In 1979 Norde proposed a way to extract a Schottky barrier when series resistance bends the semilog current plot and leaves little straight line to fit. One plots $F(V)=V/2-v_t\ln(I/I_*)$, where $v_t=kT/q$ and $I_*$ is contact area times Richardson constant times $T^2$. The minimum, of height $F_0$ at bias $V_0$, gives the barrier as $F_0+V_0/2-v_t$, provided the ideality factor $n$ is 1 and the saturation current is small. The barrier sits in an exponent: at 300 K, an error of 10 meV changes the predicted saturation current by a factor $e^{10/25.85}\approx1.5$. Suppose that is the most you can accept. The map, calculated for model diodes with bias-independent parameters and $I_*=9000$ A, shows which diodes qualify.

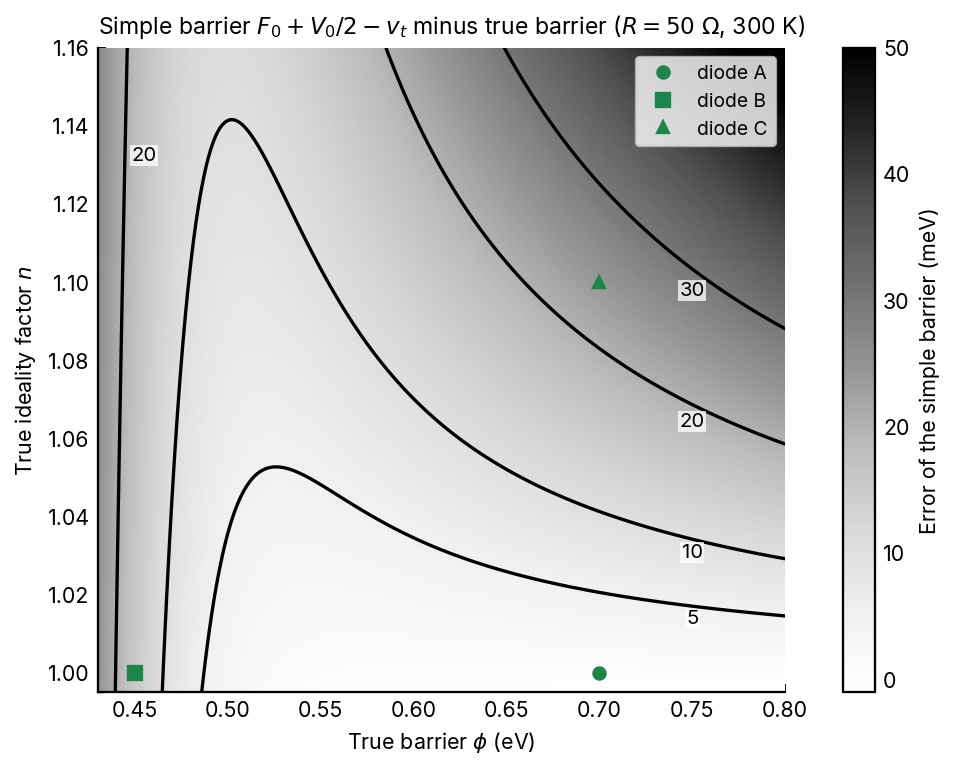

The usable region lies under the arch marked 10. For $n=1$ it begins near 0.47 eV and continues to the right edge, at 0.80 eV. To keep that whole span, apart from a sliver at its left end, $n$ must stay below about 1.03. The summit of the arch marks the barrier at which the formula forgives the most non-ideality.

The two sides of the arch have different causes and different cures.

**On the left**, the saturation current is no longer small beside the current at the minimum. Diode B fails here although its ideality is perfect. No new measurement is needed: with $n=1$ known, solving the full diode equation at the same minimum recovers the barrier.

**On the right**, the error is close to $(V_0-2v_t)(1-1/n)$. Go straight up from diode A to the 10 line, at $n\approx1.04$: the voltage factor must be about $10\ \text{mV}/0.038\approx0.26$ V. At the right edge the line has sunk to $n\approx1.03$, which requires about 0.34 V. A higher barrier puts the minimum at a larger bias, so the same departure from ideality costs more. Here the minimum alone cannot help, because different pairs of $n$ and resistance reproduce it. You need $n$ from elsewhere, for instance from a wider current range or from a second minimum, that of $V/3-v_t\ln(I/I_*)$.

The range carries over to other devices. At fixed temperature, resistance and barrier enter the error only through $I_*R\,e^{-\phi/v_t}$. Raising $R$ from 50 to 500 Ω therefore slides every contour to the right by $v_t\ln10\approx60$ meV. The $n=1$ threshold moves to about 0.53 eV, while a diode at C's position gets a smaller error than before. Enlarging the contact moves nothing if $R$ falls in inverse proportion to area, since $I_*R$ is then unchanged.

All this presumes that $I_*$ is known. Using half its true value lowers every inferred barrier by 18 meV. Diode A, almost exact on the map, then misses the tolerance. Diode C, about 24 meV too high, drops inside it, but only because two errors partly cancel.